\section*{Notes on bond contraction and energy scaling in the second-moment model}

The result concerns an arrangement in which every atom has $Z$ neighbours at one common distance $r$. Its energy per atom, counted from separated atoms, is
\begin{equation}
E(r,Z)=A Z e^{-pr}-B\sqrt{Z}\,e^{-qr},\qquad A,B>0,\quad p>q>0 .
\label{eq:E}
\end{equation}
With $r(Z)$ the equilibrium distance, $\varepsilon(Z)=-E(r(Z),Z)$ the binding energy per atom and $Z_b$ the bulk coordination, the claims are
\begin{equation}
r(Z)-r(Z_b)=\frac{\ln(Z/Z_b)}{2(p-q)},\qquad
\frac{\varepsilon(Z)}{\varepsilon(Z_b)}=\left(\frac{Z}{Z_b}\right)^{(p-2q)/[2(p-q)]}.
\label{eq:claims}
\end{equation}
The constants $A,B,p,q$ do not depend on $Z$, and $pA\sqrt{Z}>qB$ is assumed for each $Z$ considered, so that $r(Z)>0$.

\paragraph{Beside ``$\sqrt{Z}$'': where the root comes from.}
Let the hopping amplitude between neighbours be $h_0e^{-qr}$, with $h_0>0$ an average over orbitals. The second moment of the local density of states about the site level counts the two-step paths out and back:
\begin{equation}
\mu_2=\sum_{j=1}^{Z}h_0^2e^{-2qr}=Z h_0^2e^{-2qr}.
\end{equation}
Two premises turn this into an energy. The local density of states has a fixed shape $g$ with zero mean, stretched by the width $\sqrt{\mu_2}$. The number of electrons per atom is fixed, so the scaled Fermi level $x_F$ is fixed too. The band energy relative to the site level is then
\begin{equation}
\sqrt{\mu_2}\int_{-\infty}^{x_F}x\,g(x)\,dx=-c\sqrt{\mu_2}.
\end{equation}
For a partly filled band $c>0$. If $x_F\le 0$, the integrand is negative below $x_F$. If $x_F>0$, the zero mean makes the integral equal to minus the positive integral from $x_F$ upwards. Setting $B=ch_0$ gives the attractive term of (\ref{eq:E}). The repulsive term is a sum over neighbours and is therefore linear in $Z$.

\paragraph{Beside ``the equilibrium bond length'': why there is one minimum.}
Differentiate (\ref{eq:E}) at fixed $Z$ and take out a positive factor:
\begin{equation}
\frac{\partial E}{\partial r}=\sqrt{Z}\,e^{-qr}\left[qB-pA\sqrt{Z}\,e^{-(p-q)r}\right].
\end{equation}
Because $p>q$, the bracket increases with $r$. It changes sign once, from negative to positive, so its zero is the minimum:
\begin{equation}
r(Z)=\frac{1}{p-q}\left[\ln\frac{pA}{qB}+\frac{1}{2}\ln Z\right].
\label{eq:r}
\end{equation}
Subtracting the same expression for $Z_b$ removes $A$ and $B$ and leaves the first claim. For $Z<Z_b$ the logarithm is negative and the bonds are shorter.

\paragraph{Beside ``the binding energy scales'': the length must be put back.}
At the minimum the zero of the bracket reads $AZe^{-pr}=(q/p)B\sqrt{Z}e^{-qr}$. The repulsion thus cancels the fraction $q/p$ of the attraction:
\begin{equation}
\varepsilon(Z)=\left(1-\frac{q}{p}\right)B\sqrt{Z}\,e^{-qr(Z)} .
\end{equation}
By (\ref{eq:r}), $e^{-qr(Z)}$ is proportional to $Z^{-q/[2(p-q)]}$. The total exponent is
\begin{equation}
\frac12-\frac{q}{2(p-q)}=\frac{p-2q}{2(p-q)},
\label{eq:exp}
\end{equation}
which is the second claim. Each bond is shared by two atoms, so the energy per bond is $2\varepsilon/Z$. Its exponent is (\ref{eq:exp}) minus one, that is $-p/[2(p-q)]$. This is negative: fewer bonds are stronger bonds. The binding energy per atom still falls when neighbours are lost if $p>2q$.

\paragraph{Beside ``explains inward relaxation'': the missing force.}
Equation (\ref{eq:claims}) compares uniform arrangements. In a surface, atoms of different coordination share bonds. The surface is taken to be unreconstructed, with the spacing within the layer equal to that of the crystal below. The direction of relaxation therefore needs the energy of a general arrangement,
\begin{equation}
E_{\mathrm{tot}}=\sum_i\left[A\sum_j e^{-pr_{ij}}-B\sqrt{S_i}\right],\qquad S_i=\sum_j e^{-2qr_{ij}},
\label{eq:tot}
\end{equation}
where $j$ runs over the nearest neighbours of $i$. The length $r_{ij}$ enters the terms of both atoms. At the truncated bulk geometry all bonds have length $r_b=r(Z_b)$ and $S_i=Z_ie^{-2qr_b}$. Using the bulk condition $pAe^{-pr_b}=qBe^{-qr_b}/\sqrt{Z_b}$, the tension of a bond is
\begin{equation}
t_{ij}=\frac{\partial E_{\mathrm{tot}}}{\partial r_{ij}}
=qBe^{-qr_b}\left(\frac{1}{\sqrt{Z_i}}+\frac{1}{\sqrt{Z_j}}-\frac{2}{\sqrt{Z_b}}\right).
\end{equation}
It is positive when neither atom exceeds $Z_b$ and at least one falls short of it. Such a bond pulls its ends together.

On an fcc (110) surface a top atom has 2 neighbours in its layer, 4 in the second layer and 1 directly below in the third, so $Z=7$. Atoms of the second and third layers have 11 and 12 neighbours. The bonds to the second layer make an angle with the normal whose cosine is $1/2$; for the bond to the third layer the cosine is 1. The bonds within the layer have no normal component. With the layers below held in place, the inward force per top atom is
\begin{equation}
f=4\cdot\frac12\,t_{7,11}+t_{7,12}
=qBe^{-qr_b}\left(\frac{3}{\sqrt7}+\frac{2}{\sqrt{11}}-\frac{5}{\sqrt{12}}\right)>0 .
\end{equation}
A small inward shift of the whole top layer therefore lowers the energy. This force, and not $r(7)$ by itself, gives the initial direction of relaxation.

\paragraph{Beside ``$p$ and $q$'': a ratio from elastic constants.}
The exponent (\ref{eq:exp}) depends on $p$ and $q$ through $x=q/(p-q)$ alone, since it equals $(1-x)/2$. For an fcc crystal with $Z_b=12$ this ratio follows from (\ref{eq:tot}).

Let $\eta$ be a homogeneous Lagrangian strain and $\mathbf n_j$ the unit bond vectors. Then $r_j=r_b\sqrt{1+2s_j}$ with $s_j=\mathbf n_j\cdot\eta\,\mathbf n_j$. Write $S=S_0+\delta S$ and expand the root to second order:
\begin{equation}
-B\sqrt{S}=-B\sqrt{S_0}-\frac{B\,\delta S}{2\sqrt{S_0}}+\frac{B(\delta S)^2}{8S_0^{3/2}} .
\end{equation}
The term linear in $\delta S$ is a sum over bonds, like the repulsion. Together their first-order part vanishes by the bulk condition, and their second-order part is proportional to $\sum_j s_j^2$. That sum contributes equally to $C_{12}$ and $C_{44}$, because both contributions contain $\sum_j n_{jx}^2n_{jy}^2$.

In the last term the first-order change suffices. Cubic symmetry gives $\sum_js_j=(Z_b/3)\,\mathrm{tr}\,\eta$, hence $\delta S=-2qr_be^{-2qr_b}(Z_b/3)\,\mathrm{tr}\,\eta$. With $X=B\sqrt{Z_b}\,e^{-qr_b}$ the last term becomes $Xq^2r_b^2(\mathrm{tr}\,\eta)^2/18$. It contributes to $C_{12}$ and not to $C_{44}$. With $\Omega$ the volume per atom,
\begin{equation}
C_{12}-C_{44}=\frac{q^2r_b^2X}{9\Omega}.
\end{equation}
For the bulk modulus $K$, use $\Omega\propto r^3$ and $\partial E/\partial r=0$. The second derivative of (\ref{eq:E}) at the minimum is $p^2AZ_be^{-pr_b}-q^2X=q(p-q)X$, so
\begin{equation}
K=\Omega\frac{d^2E}{d\Omega^2}=\frac{r_b^2}{9\Omega}\frac{\partial^2E}{\partial r^2}=\frac{q(p-q)r_b^2X}{9\Omega}.
\end{equation}
Dividing the two results gives
\begin{equation}
x=\frac{q}{p-q}=\frac{C_{12}-C_{44}}{K},\qquad K=\frac{C_{11}+2C_{12}}{3}.
\label{eq:x}
\end{equation}

\paragraph{Beside ``$Z=7$'': numbers for the top layer of Ni(110).}
The compiled room-temperature values listed by D. N. Blaschke are $C_{11}=248.1$ GPa, $C_{12}=154.9$ GPa and $C_{44}=124.2$ GPa. They are taken as the static elastic constants of the model. Equation (\ref{eq:x}) gives $K=186$ GPa and $x=0.165$. Since $x<1$, the fitted model has $p>2q$. The energy exponent is $(1-x)/2=0.417$, and
\begin{equation}
\frac{\varepsilon(7)}{\varepsilon(12)}=\left(\frac{7}{12}\right)^{(1-x)/2}=0.799.
\end{equation}
The energy per bond is larger than in the bulk by the factor $(12/7)^{(1+x)/2}=1.37$.

The binding energy relative to its bulk value, per atom and per bond, is plotted against the coordination $Z$ of uniform arrangements, with $x=0.165$ held fixed. As neighbours are lost, the energy per atom falls while the energy per bond rises.

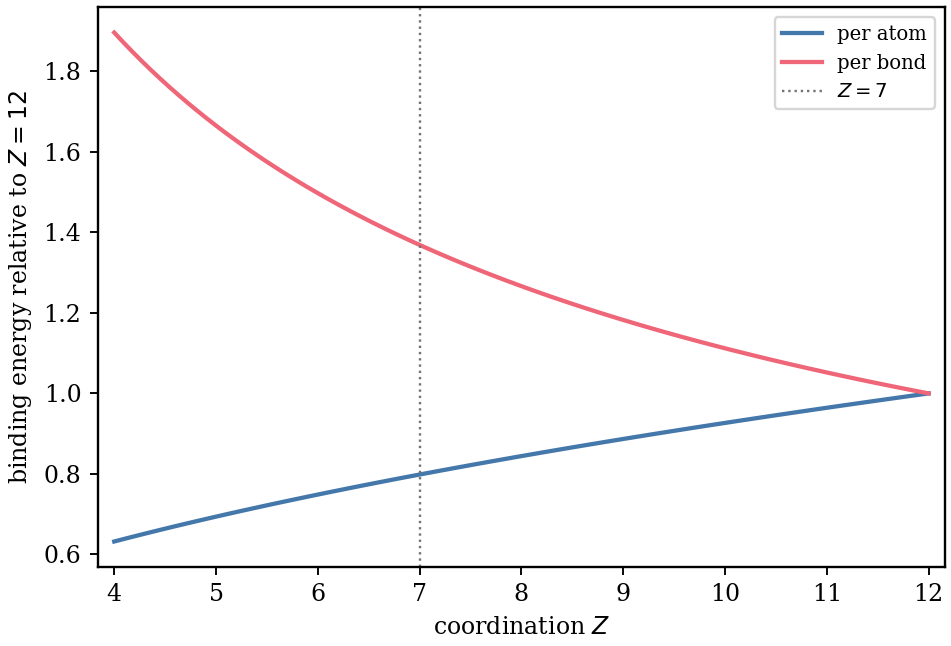

A length requires one more parameter. With an assumed difference of decay constants $p-q=4.5$ \AA$^{-1}$,
\begin{equation}
r(12)-r(7)=\frac{\ln(12/7)}{2(p-q)}=0.0599\ \mbox{\AA}.
\end{equation}
This is the contraction in a uniform sevenfold arrangement of the model. It measures the bond length favoured at the coordination of the Ni(110) top layer; it is not the displacement of that layer, whose in-plane bonds are held at $r_b$ and whose deeper neighbours have 11 and 12 bonds.